\section{The Gummel iteration at and near equilibrium}

The Gummel iteration solves the stationary drift-diffusion equations by alternating between the continuity equations and Poisson's equation. We show that at zero bias its error has no linear term, and we bound that term at a finite bias.

\subsection*{Premises and the Gummel map}

Consider a one-dimensional device $0\le x\le L$ at uniform temperature $T$, with constant permittivity $\varepsilon$ and a continuous net donor density $N(x)$. Let $q>0$ be the elementary charge and $V_T=k_BT/q$ the thermal voltage. The electrostatic potential $\psi$ and the quasi-Fermi potentials $\varphi_n$, $\varphi_p$ are measured in units of $V_T$, and the applied bias $V$ enters as $v=V/V_T$. A prime denotes $d/dx$. The carriers obey Boltzmann statistics with a constant intrinsic density $n_i$:
\begin{equation}
n=n_i\,e^{\psi-\varphi_n},\qquad p=n_i\,e^{\varphi_p-\psi}.
\label{eq:dens}
\end{equation}
With constant diffusivities $D_n,D_p>0$ and the Einstein relation, the current densities are $J_n=qD_n(n'-n\psi')=-qD_n n\varphi_n'$ and $J_p=-qD_p(p'+p\psi')=-qD_p p\varphi_p'$. The stationary balances $J_n'=qR$ and $J_p'=-qR$ become
\begin{equation}
(D_n n\varphi_n')'=-R,\qquad (D_p p\varphi_p')'=R .
\label{eq:cont}
\end{equation}
The net recombination rate is taken to have the form
\begin{equation}
R=r\,(np-n_i^2)=r\,n_i^2\left(e^{\varphi_p-\varphi_n}-1\right),\qquad r\ge 0,
\label{eq:rec}
\end{equation}
where $r$ may depend on $x$, $n$ and $p$. Poisson's equation reads
\begin{equation}
-\kappa\psi''+n-p=N,\qquad \kappa=\frac{\varepsilon V_T}{q}.
\label{eq:poisson}
\end{equation}
Both contacts are ideally ohmic, that is, neutral and in local equilibrium. With $\psi_b=\operatorname{arsinh}(N/2n_i)$,
\begin{equation}
\begin{aligned}
\varphi_n(0)=\varphi_p(0)&=0, & \psi(0)&=\psi_b(0),\\
\varphi_n(L)=\varphi_p(L)&=v, & \psi(L)&=\psi_b(L)+v .
\end{aligned}
\label{eq:bc}
\end{equation}

One sweep starts from a continuous trial potential $\psi$ and has two steps.
\begin{enumerate}
\item With $\psi$ fixed, solve the pair \eqref{eq:cont} for $\varphi_n$ and $\varphi_p$.
\item With $\varphi_n$ and $\varphi_p$ fixed, solve \eqref{eq:poisson} for a new potential $\hat\psi$, the densities \eqref{eq:dens} being evaluated with $\hat\psi$.
\end{enumerate}
Both steps use the boundary values \eqref{eq:bc}. The second has a unique solution, because it is the Euler--Lagrange equation of the strictly convex, coercive functional $\int_0^L(\tfrac12\kappa\hat\psi'^2+n+p-N\hat\psi)\,dx$.

The sweep defines the Gummel map $\hat\psi=G(\psi)$, whose fixed points $\psi_*$ are the solutions of the device equations. We use the norm $\|f\|=\max_x|f(x)|$ and write $DG$ for the derivative of $G$. For the iterates $\psi^{(k+1)}=G(\psi^{(k)})$, the error $\eta_k=\psi^{(k)}-\psi_*$ obeys
\begin{equation}
\eta_{k+1}=DG(\psi_*)\,\eta_k+o(\|\eta_k\|).
\label{eq:err}
\end{equation}
The first term on the right is the linear error term. The spectral radius $\rho$ of $DG(\psi_*)$ is its asymptotic contraction factor.

We need one estimate. Let $c>0$ and $f$ be continuous. Then
\begin{equation}
-\kappa y''+cy=f,\quad y(0)=y(L)=0
\quad\Longrightarrow\quad \|y\|\le\|f/c\| .
\label{eq:max}
\end{equation}
Indeed, a positive maximum of $y$ lies in the interior, where $y''\le0$ and hence $cy\le f$. The same argument applied to $-y$ bounds a negative minimum.

\subsection*{Zero bias}

Set $v=0$ and take any trial potential. The functions $\varphi_n=\varphi_p=0$ give $R=0$ and satisfy \eqref{eq:cont} and \eqref{eq:bc}. To see that there is no other solution, multiply the first equation of \eqref{eq:cont} by $\varphi_n$ and the second by $\varphi_p$, add, and integrate by parts. The boundary terms vanish, leaving
\begin{equation}
\int_0^L\left[D_n n\,\varphi_n'^2+D_p p\,\varphi_p'^2+R\,(\varphi_p-\varphi_n)\right]dx=0 .
\label{eq:diss}
\end{equation}
By \eqref{eq:rec} the last term is non-negative, since $z(e^z-1)\ge0$ for real $z$. All three terms must therefore vanish. Because $n$ and $p$ are positive, both quasi-Fermi potentials are constant, and the contacts fix the constants at zero.

The first step thus returns the same result for every trial potential. The second step becomes
\begin{equation}
-\kappa\hat\psi''+2n_i\sinh\hat\psi=N ,
\label{eq:equil}
\end{equation}
whose solution is the equilibrium potential $\psi_0$. Consequently
\begin{equation}
G(\psi)=\psi_0\ \text{ for every }\psi,\qquad DG=0\qquad(v=0).
\label{eq:zero}
\end{equation}
The linear error term is absent, and one sweep reaches the solution.

The linear term is also absent if the second step is shortened to a single Newton step for \eqref{eq:equil}, started from the trial potential:
\begin{equation}
-\kappa\hat\psi''+2n_i\left[\sinh\psi+(\hat\psi-\psi)\cosh\psi\right]=N .
\end{equation}
Subtract the equation for $\psi_0$, and put $\eta=\psi-\psi_0$ and $\hat\eta=\hat\psi-\psi_0$. Taylor's theorem gives
\begin{equation}
\begin{aligned}
-\kappa\hat\eta''+2n_i\hat\eta\cosh\psi
&=2n_i\left[\eta\cosh\psi-\sinh\psi+\sinh(\psi-\eta)\right]\\
&=n_i\,\eta^2\sinh\zeta ,
\end{aligned}
\end{equation}
with $\zeta(x)$ between $\psi_0(x)$ and $\psi(x)$. Since $|\sinh\zeta|\le\cosh\zeta\le e^{|\eta|}\cosh\psi$, the estimate \eqref{eq:max} yields
\begin{equation}
\|\hat\eta\|\le\tfrac12\,e^{\|\eta\|}\,\|\eta\|^2 .
\end{equation}
At zero bias the shortened iteration therefore converges quadratically from trial potentials sufficiently close to $\psi_0$.

\subsection*{Finite bias}

We return to the full second step and, from here on, set $R=0$. The electron equation then states that $n\varphi_n'=-n_ie^{\psi}(e^{-\varphi_n})'$ is constant, so $(e^{-\varphi_n})'$ is proportional to $e^{-\psi}$. Integration with the boundary values \eqref{eq:bc} gives
\begin{equation}
\varphi_n=-\ln(1-as),\qquad a=1-e^{-v},
\label{eq:phin}
\end{equation}
where
\begin{equation}
s(x)=\int_0^x w\,dx',\qquad w=\frac{e^{-\psi}}{\int_0^L e^{-\psi}\,dx'} .
\label{eq:s}
\end{equation}
The function $s$ rises from 0 to 1, so $\varphi_n$ lies between 0 and $v$. The trial potential enters \eqref{eq:phin} through the product $as$, and $a$ vanishes with the bias.

Now vary the trial potential by $\eta$. To first order, \eqref{eq:s} gives $\delta w=-w\eta+w\int_0^Lw\eta\,dx'$. Integrating from 0 to $x$,
\begin{equation}
\begin{aligned}
\delta s&=-\int_0^x w\eta\,dx'+s\int_0^L w\eta\,dx'\\
&=-(1-s)\int_0^x w\eta\,dx'+s\int_x^L w\eta\,dx' .
\end{aligned}
\label{eq:ds}
\end{equation}
The weight $w$ is positive, and its integrals over the two subintervals are $s$ and $1-s$. Hence $|\delta s|\le2s(1-s)\|\eta\|$, and differentiation of \eqref{eq:phin} gives
\begin{equation}
\delta\varphi_n=\frac{a\,\delta s}{1-as},\qquad
|\delta\varphi_n|\le\frac{2|a|\,s(1-s)}{1-as}\,\|\eta\| .
\label{eq:dphi}
\end{equation}
To maximise over $s$, put $b=e^{-v/2}$, so that $a=1-b^2$. The identity
\begin{equation}
1-as-(1+b)^2s(1-s)=\left[1-(1+b)s\right]^2\ge0
\end{equation}
shows that $s(1-s)/(1-as)\le(1+b)^{-2}$, with equality at $s=1/(1+b)$. Therefore
\begin{equation}
\|\delta\varphi_n\|\le\theta\,\|\eta\|,\qquad
\theta=\frac{2|1-b|}{1+b}=2\tanh\frac{|v|}{4}.
\label{eq:theta}
\end{equation}
The hole equation follows from the electron equation by the replacement $(\psi,\varphi_n,v)\to(-\psi,-\varphi_p,-v)$. As $\theta$ is even in $v$, we also have $\|\delta\varphi_p\|\le\theta\|\eta\|$, and $\varphi_p$ too lies between 0 and $v$.

It remains to pass these variations through the second step. Linearising \eqref{eq:poisson} with \eqref{eq:dens} gives
\begin{equation}
-\kappa\,\delta\hat\psi''+(n+p)\,\delta\hat\psi=n\,\delta\varphi_n+p\,\delta\varphi_p ,
\label{eq:linpois}
\end{equation}
with $\delta\hat\psi=0$ at both contacts. The operator on the left is invertible, so the second step is differentiable by the implicit function theorem. The right side divided by $n+p$ is a weighted mean of $\delta\varphi_n$ and $\delta\varphi_p$, and \eqref{eq:max} gives
\begin{equation}
\|\delta\hat\psi\|\le\max\left(\|\delta\varphi_n\|,\|\delta\varphi_p\|\right).
\label{eq:nonexp}
\end{equation}
The Poisson step does not amplify errors in this norm. Combining \eqref{eq:theta} with \eqref{eq:nonexp} and using $\tanh z\le z$ for $z\ge0$, we obtain, for every trial potential,
\begin{equation}
\|DG(\psi)\|\le\theta=2\tanh\frac{|V|}{4V_T}\le\frac{|V|}{2V_T}.
\label{eq:main}
\end{equation}
In particular $\rho\le\theta$: the contraction factor is $O(V/V_T)$. The premises are one dimension, Boltzmann statistics, constant diffusivities, ohmic contacts and $R=0$. Within them the bound is independent of doping, length and permittivity.

By the mean value inequality, $\theta$ is a Lipschitz constant of $G$ on the continuous functions. It is smaller than 1 when
\begin{equation}
|V|<2V_T\ln3 ,
\label{eq:range}
\end{equation}
and Banach's fixed-point theorem then gives a unique solution and convergence from every start. Moreover, the quasi-Fermi potentials of the first sweep and those of the solution all lie between 0 and $v$, so they differ by at most $|v|$. Applying \eqref{eq:nonexp} along the straight path between them gives $\|\eta_1\|\le|v|$. In volts, the error after $k\ge1$ sweeps therefore satisfies
\begin{equation}
V_T\|\eta_k\|\le|V|\,\theta^{\,k-1}.
\label{eq:apriori}
\end{equation}

\subsection*{A model in which the first order is attained}

Define the unipolar model by $p=0$, $N>0$ and $\psi_b=\ln(N/n_i)$. The estimates \eqref{eq:main} and \eqref{eq:apriori} carry over, because \eqref{eq:max} applies with $c=n$. Its neutral version sets $\kappa=0$ as well. The second step then reads $\hat\psi=\varphi_n+\ln(N/n_i)$, so that $DG\,\eta=\delta\varphi_n$.

At the fixed point $n=N$, and constancy of $n\varphi_n'$ gives
\begin{equation}
\varphi_n=v\xi,\qquad \xi(x)=\frac{\int_0^x dx'/N}{\int_0^L dx'/N}.
\end{equation}
Let $v\neq0$. The relative variation of $n\varphi_n'$ is $\eta-\delta\varphi_n+\delta\varphi_n'/\varphi_n'$, and it must equal a constant $C$. In the coordinate $\xi$,
\begin{equation}
\frac{d\,\delta\varphi_n}{d\xi}=v\,(\delta\varphi_n-\eta+C).
\end{equation}
An eigenfunction with eigenvalue $\Lambda\ne0$ has $\delta\varphi_n=\Lambda\eta$ and thus vanishes at both contacts. It obeys $d\eta/d\xi=z\eta+vC/\Lambda$ with $z=v(1-1/\Lambda)$. For $z=0$ it would be linear in $\xi$ and hence zero. Otherwise $\eta(0)=0$ gives $\eta\propto e^{z\xi}-1$, and the condition at $\xi=1$ requires $z=2\pi i m$ with an integer $m\neq0$. Thus
\begin{equation}
\Lambda_m=\frac{v}{v-2\pi i m},\qquad
\rho_{\mathrm{neutral}}=\frac{|v|}{\sqrt{v^2+4\pi^2}}=\frac{|v|}{2\pi}+O(|v|^3).
\label{eq:neutral}
\end{equation}
In this model the contraction factor is of first order in the bias, whatever the doping profile.

\subsection*{Illustration: a germanium $n^+/n/n^+$ resistor}

Take the unipolar model with $\kappa>0$ at $T=300$ K and $V=2$ mV. The relative permittivity of germanium is $16.2$ (compiled value, Ioffe Institute). We assume a length $L=1000$ nm and the levels $N_+=1.0 \times 10^{18}\ \mathrm{cm^{-3}}$ and $N_-=1.0 \times 10^{16}\ \mathrm{cm^{-3}}$. The assumed profile is specified through its equilibrium electron density,
\begin{equation}
n_0(x)=N_-\left(\frac{N_+}{N_-}\right)^{g(x)},\qquad
g(x)=\cos^2\!\left(\frac{\pi}{2}\sin^2\frac{\pi x}{L}\right).
\end{equation}
By \eqref{eq:poisson} the doping is $N=n_0-\kappa(\ln n_0)''$. It is positive throughout and equals $N_+$ at the contacts and $N_-$ at the centre, where the Debye length is $\sqrt{\kappa/N_-}=48.1$ nm.

Here $V_T=25.9$ mV and $v=0.0774$. The bias lies inside the range \eqref{eq:range}, whose limit is $56.8$ mV, and \eqref{eq:main} gives $\theta=0.0387$. By \eqref{eq:apriori}, six sweeps from any start leave a potential error of at most $1.73 \times 10^{-10}$ V.

To find the contraction factor itself, note that $a=v+O(v^2)$ and that $\psi_*$ depends smoothly on $v$ by the implicit function theorem. Equations \eqref{eq:dphi} and \eqref{eq:linpois} then give $DG(\psi_*)=vA+O(v^2)$, where $y=A\eta$ solves
\begin{equation}
-\kappa y''+n_0\,y=n_0\,\delta s,\qquad y(0)=y(L)=0,
\end{equation}
and $\delta s$ is given by \eqref{eq:ds} with $w\propto1/n_0$. We discretise on equal intervals, with central differences for $y''$ and the trapezoidal rule for the integrals. The spectral radius of the resulting matrix is $\gamma=0.117$ on $30$ intervals and $\gamma=0.117$ on $40$ intervals. With the finer grid, the model resistor has, to first order in the bias,
\begin{equation}
\rho=\gamma\,|v|=0.0091.
\end{equation}
The neutral version \eqref{eq:neutral} gives $0.012$. Both values lie below the bound $\theta=0.0387$, and all three vanish linearly as $V\to0$.

Compared with the bound $\theta$, the contraction factor at small bias is lower by a factor of $\pi$ in the neutral model and of 4.3 in the germanium resistor, as the parallel lines in the logarithmic plot against $V$ at $T=300$ K show. The bound reaches 1 at 56.8 mV, where it ceases to guarantee convergence, although $\rho_{\mathrm{neutral}}$ is only 0.33 there. The resistor's line is the first-order result $\gamma|v|$ and is only an extrapolation once $V$ is comparable to $V_T$.

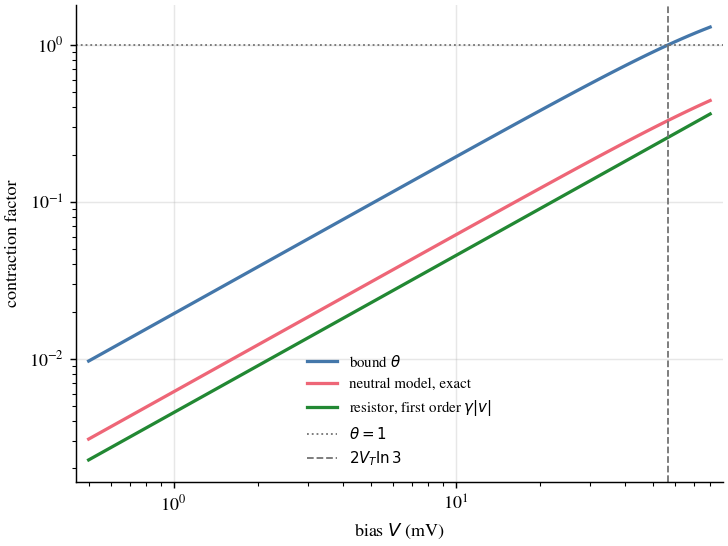

